# Echo decay of a silicon dot spin beside a switching oxide trap: limits and scaling of the Carver–Richards rate

## Model and conventions

I take a model electron spin in a silicon quantum dot under a gate oxide. One oxide trap switches between a major state A and a minor state B, with populations $p_A+p_B=1$. The switching is Markovian and independent of the spin. Its exchange rate is $k$ (usually written $k_{ex}$), so A→B has rate $p_Bk$ and B→A has rate $p_Ak$. The spin precesses at $\omega_A$ or $\omega_B$, with $\Delta\omega=\omega_B-\omega_A\neq0$ in angular units, and its transverse relaxation rates are $R_{2A}$ and $R_{2B}$.

The π pulses are ideal and instantaneous. **$T=t_{cp}$ is the full spacing between successive π pulses**; the first pulse comes at $T/2$. I abbreviate $P=p_Ap_B$ and $\delta=R_{2B}-R_{2A}$.

In the frame rotating at $\omega_A$, the coherences $M=M_x+iM_y$ belonging to the two trap states obey $\dot M=AM$ with

$$A=\begin{pmatrix}-R_{2A}-p_Bk & p_Ak\\ p_Bk & -R_{2B}-p_Ak+i\Delta\omega\end{pmatrix}.$$

## Getting the rate

A π pulse conjugates $M$, up to a phase that cancels over two pulses. The propagator over two echoes, lasting $2T$, is therefore $e^{AT/2}e^{A^*T}e^{AT/2}$, which has the eigenvalues of $e^{AT}e^{A^*T}$. I define $R_{2eff}$ as the decay rate belonging to the larger eigenvalue.

I split off the trace, $A=\tfrac12(\mathrm{tr}A)\,1+B$. Then $B^2=q^2\,1$ with $4q^2=s+iz$, where

$$u=R_{2A}-R_{2B}+(p_B-p_A)k,\quad s=u^2-\Delta\omega^2+4Pk^2,\quad z=2\Delta\omega\,u.$$

Since $e^{BT}=\cosh qT+B\,\sinh(qT)/q$ and $B$ is traceless,

$$\mathrm{tr}(e^{BT}e^{B^*T})=2|\cosh qT|^2+\frac{\mathrm{tr}(BB^*)}{|q|^2}|\sinh qT|^2 .$$

With $r=\sqrt{s^2+z^2}$ I have $|q|^2=r/4$ and $\mathrm{tr}(BB^*)=(s+2\Delta\omega^2)/2$. Writing $2q=g\pm ih$, with $g=\sqrt{(r+s)/2}$ and $h=\sqrt{(r-s)/2}$, half the trace becomes

$$\cosh X=D_+\cosh gT-D_-\cos hT,\qquad D_\pm=\frac12\left[\pm1+\frac{s+2\Delta\omega^2}{r}\right].$$

The determinant of $e^{BT}e^{B^*T}$ is 1, so its eigenvalues are $e^{\pm X}$. Restoring the trace part and dividing the logarithm by $2T$ gives

$$\boxed{R_{2eff}=\frac12\left[R_{2A}+R_{2B}+k-\frac{X}{T}\right]}$$

This is the Carver–Richards equation, with $\epsilon_+=gT$ and $\epsilon_-=hT$. The triangle inequality gives $s+2\Delta\omega^2\ge r$, hence $D_-\ge0$ and $D_+\ge1$, so $X$ is real.

## Dimensional analysis

A common shift of both relaxation rates shifts $R_{2eff}$ by the same amount. The rest contains rates and one time, so

$$\frac{R_{2eff}-R_{2A}}{k}=f\!\left(p_B,\ \frac{\Delta\omega}{k},\ kT,\ \frac{\delta}{k}\right).$$

Multiplying $k$, $\Delta\omega$ and $\delta$ by $a$ and dividing $T$ by $a$ multiplies $R_{2eff}-R_{2A}$ by $a$. The sign of $\Delta\omega$ drops out, because $s$ and $z^2$ are even in it. Swapping the labels A and B covers the case of large $p_B$.

## Pulse spacing

**Short spacing.** I expand $\cosh X$ at fixed rates. With $K=\sqrt{u^2+4Pk^2}$, the needed combinations are

$$D_+g^2+D_-h^2=K^2,\qquad D_+g^4-D_-h^4=K^4-4Pk^2\Delta\omega^2 .$$

Matching to $\cosh X=1+X^2/2+X^4/24+\dots$ gives

$$R_{2eff}=\frac12\left[R_{2A}+R_{2B}+k-K\right]+\frac{Pk^2\Delta\omega^2T^2}{12K}+O(T^4).$$

For $\delta=0$ I get $K=k$. The excess $R_{ex}=R_{2eff}-R_{2A}$ then starts as $Pk\,\Delta\omega^2T^2/12$.

**Long spacing.** If $g>0$, then $e^X\to D_+e^{gT}$ and

$$R_{2eff}\to\frac12\left[R_{2A}+R_{2B}+k-g\right]-\frac{\ln D_+}{2T}.$$

Since $D_+\ge1$, the $1/T$ correction never raises the rate above its plateau.

## Small minor population, and fast exchange

From here to the section on unequal relaxation I set $\delta=0$. Then $u^2+4Pk^2=k^2$. With $r_0=k^2+\Delta\omega^2$,

$$s=k^2-\Delta\omega^2,\qquad s+2\Delta\omega^2=r_0,\qquad r^2=r_0^2-16Pk^2\Delta\omega^2 .$$

To first order in $P$,

$$g=k-\frac{2Pk\Delta\omega^2}{r_0},\qquad D_-=\frac{4Pk^2\Delta\omega^2}{r_0^2},\qquad D_+=1+D_- .$$

Linearising $\cosh X$ about $X=kT$ yields

$$R_{ex}=\frac{Pk\Delta\omega^2}{r_0}\left[1-\frac{2k}{r_0T}\,\frac{\cosh kT-\cos\Delta\omega T}{\sinh kT}\right].\tag{1}$$

The relative shift of $g^2$ is $4P\Delta\omega^2/r_0$. It becomes small in two ways: $P\to0$ with the other parameters fixed, or $\Delta\omega/k\to0$ at fixed $kT$. The second way holds for any population and gives the fast-exchange law

$$R_{ex}=\frac{P\Delta\omega^2}{k}\left[1-\frac{2}{kT}\tanh\frac{kT}{2}\right].$$

For $kT\gg1$ the bracket becomes $1-2/(kT)$.

**Large frequency difference.** Expanding (1) for $|\Delta\omega|\gg k$ at fixed $kT$, I find

$$R_{ex}=Pk\left\{1-\frac{k^2}{\Delta\omega^2}\left[1+\frac{2(\cosh kT-\cos\Delta\omega T)}{kT\sinh kT}\right]\right\}.$$

At small $P$ the plateau therefore rises as $\Delta\omega^2$ and then saturates. Its local exponent is

$$\frac{d\ln R_{ex}}{d\ln|\Delta\omega|}=\frac{2k^2}{k^2+\Delta\omega^2},$$

which passes through 1 at $|\Delta\omega|=k$.

## Slow exchange at any population

For $k\to0$ at fixed $\Delta\omega$ and $T$, the linearisation behind (1) fails at finite $P$, because $X$ itself vanishes with $k$. I go back to $\cosh X$, using $g^2\to(p_A-p_B)^2k^2$, $h\to|\Delta\omega|$ and $D_-\to4Pk^2/\Delta\omega^2$:

$$X^2=k^2T^2\left[(p_A-p_B)^2+4PS^2\right],\qquad S=\frac{\sin(\Delta\omega T/2)}{\Delta\omega T/2}.$$

Hence

$$R_{ex}=\frac k2\left[1-\sqrt{1-4P(1-S^2)}\right].$$

For $|\Delta\omega|T\gg1$ this tends to $k$ times the smaller population. For small $P$ it becomes $Pk(1-S^2)$, in agreement with (1).

## Equal populations

The other end of the population range is $p_A=p_B=\tfrac12$, where $z=0$. For $k<|\Delta\omega|$ this gives $g=0$, and

$$R_{ex}=\frac k2-\frac1{2T}\operatorname{arccosh}\frac{\Delta\omega^2-k^2\cos\!\left(T\sqrt{\Delta\omega^2-k^2}\right)}{\Delta\omega^2-k^2}.$$

The arccosh stays bounded, so the plateau is $k/2$. For $k>|\Delta\omega|$ the plateau is $\tfrac12(k-\sqrt{k^2-\Delta\omega^2})$. The two branches meet at $k=|\Delta\omega|$.

## Unequal relaxation

I now restore $\delta$ and take $T\to0$, where

$$R_{2eff}-R_{2A}=\tfrac12\left[\delta+k-\sqrt{k^2+2(p_A-p_B)k\delta+\delta^2}\right].$$

- For $|\delta|\ll k$ it is $p_B\delta-P\delta^2/k$: the population average, lowered at second order.
- For $\delta\gg k$ it is $p_Bk-Pk^2/\delta$: the loss rate from A, reduced by returns from B.

## Where the crossovers lie

I define a crossover as the intersection of two leading asymptotes. The first three rows take $\delta=0$ and small $P$.

| Varied quantity | Small side | Large side | Crossover |
|---|---|---|---|
| $T$ | $Pk\Delta\omega^2T^2/12$ | $Pk\Delta\omega^2/r_0$ | $T_*=\sqrt{12/(k^2+\Delta\omega^2)}$ |
| $k$, with $T\to\infty$ | $Pk$ | $P\Delta\omega^2/k$ | $k=\lvert\Delta\omega\rvert$ |
| $\lvert\Delta\omega\rvert$, with $T\to\infty$ | $P\Delta\omega^2/k$ | $Pk$ | $\lvert\Delta\omega\rvert=k$ |
| $\delta>0$, with $T\to0$ | $p_B\delta$ | $p_Bk$ | $\delta=k$ |

Rapid pulsing moves the crossover in $k$. If $|\Delta\omega|T\ll1$, the slow side is $Pk\Delta\omega^2T^2/12$. It meets $P\Delta\omega^2/k$ at $k=\sqrt{12}/T$, so the pulse spacing replaces the frequency difference as the scale.

## Numbers for the model trap

The minor state has population $p_B=$ 0.05. I assume $k=$ 2 × 10⁴ s⁻¹, $|\Delta\omega|=$ 6 × 10⁴ s⁻¹ and, for the table, $\delta=0$. All results below belong to this model.

The ratio $|\Delta\omega|/k$ is 3.00, which is on the slow side. The spacing crossover is $T_*=$ 54.8 µs, and the plateau of the full equation is 912 s⁻¹. The expansion parameter $4P\Delta\omega^2/r_0$ is 0.171.

| $T$ (µs) | $R_{ex}$, full equation (s⁻¹) | $R_{ex}$, equation (1) (s⁻¹) | Spacing asymptote (s⁻¹) |
|---|---|---|---|
| 5.00 | 7.10 | 7.10 | 7.12 (short) |
| 50.0 | 502 | 486 | – |
| 500 | 894 | 838 | 894 (long) |

In all three rows equation (1) agrees with the full equation to within a tenth.

The local exponent of the small-$P$ plateau in $|\Delta\omega|$ is 0.200: at this point a larger frequency difference adds little, since the rate is limited by how often the trap switches. If I vary $k$ at fixed $\Delta\omega$, the full plateau peaks at $k/|\Delta\omega|=$ 0.976, slightly below the small-$P$ value of 1.

At the shortest spacing in the table, the rapid-pulsing crossover $\sqrt{12}/T$ is 6.93 × 10⁵ s⁻¹, above both $k$ and $|\Delta\omega|$.

The shift of the crossover in $k$ under rapid pulsing is plotted here from the full equation, with $p_B=$ 0.05, $|\Delta\omega|=$ 6 × 10⁴ s⁻¹ and $\delta=0$ held fixed, for $T=$ 5.00 µs, $T=$ 50.0 µs and $T\to\infty$. Shorter spacing lowers the slow side and moves the maximum from near $k=|\Delta\omega|$ towards $k=\sqrt{12}/T$. On the fast side the curves draw together, as they share the asymptote $P\Delta\omega^2/k$.

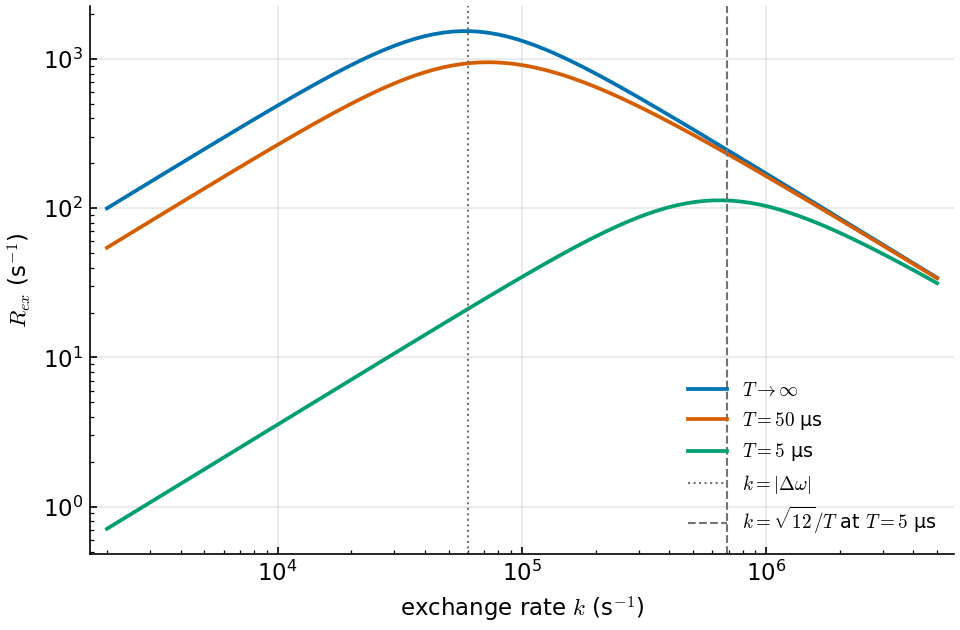

Finally, I assume a relaxation difference $\delta=$ 2000 s⁻¹. In the limit $T\to0$ it raises $R_{2eff}$ above $R_{2A}$ by 91.3 s⁻¹. The population average $p_B\delta$ alone gives 100 s⁻¹, and with the second-order term the estimate is 90.5 s⁻¹.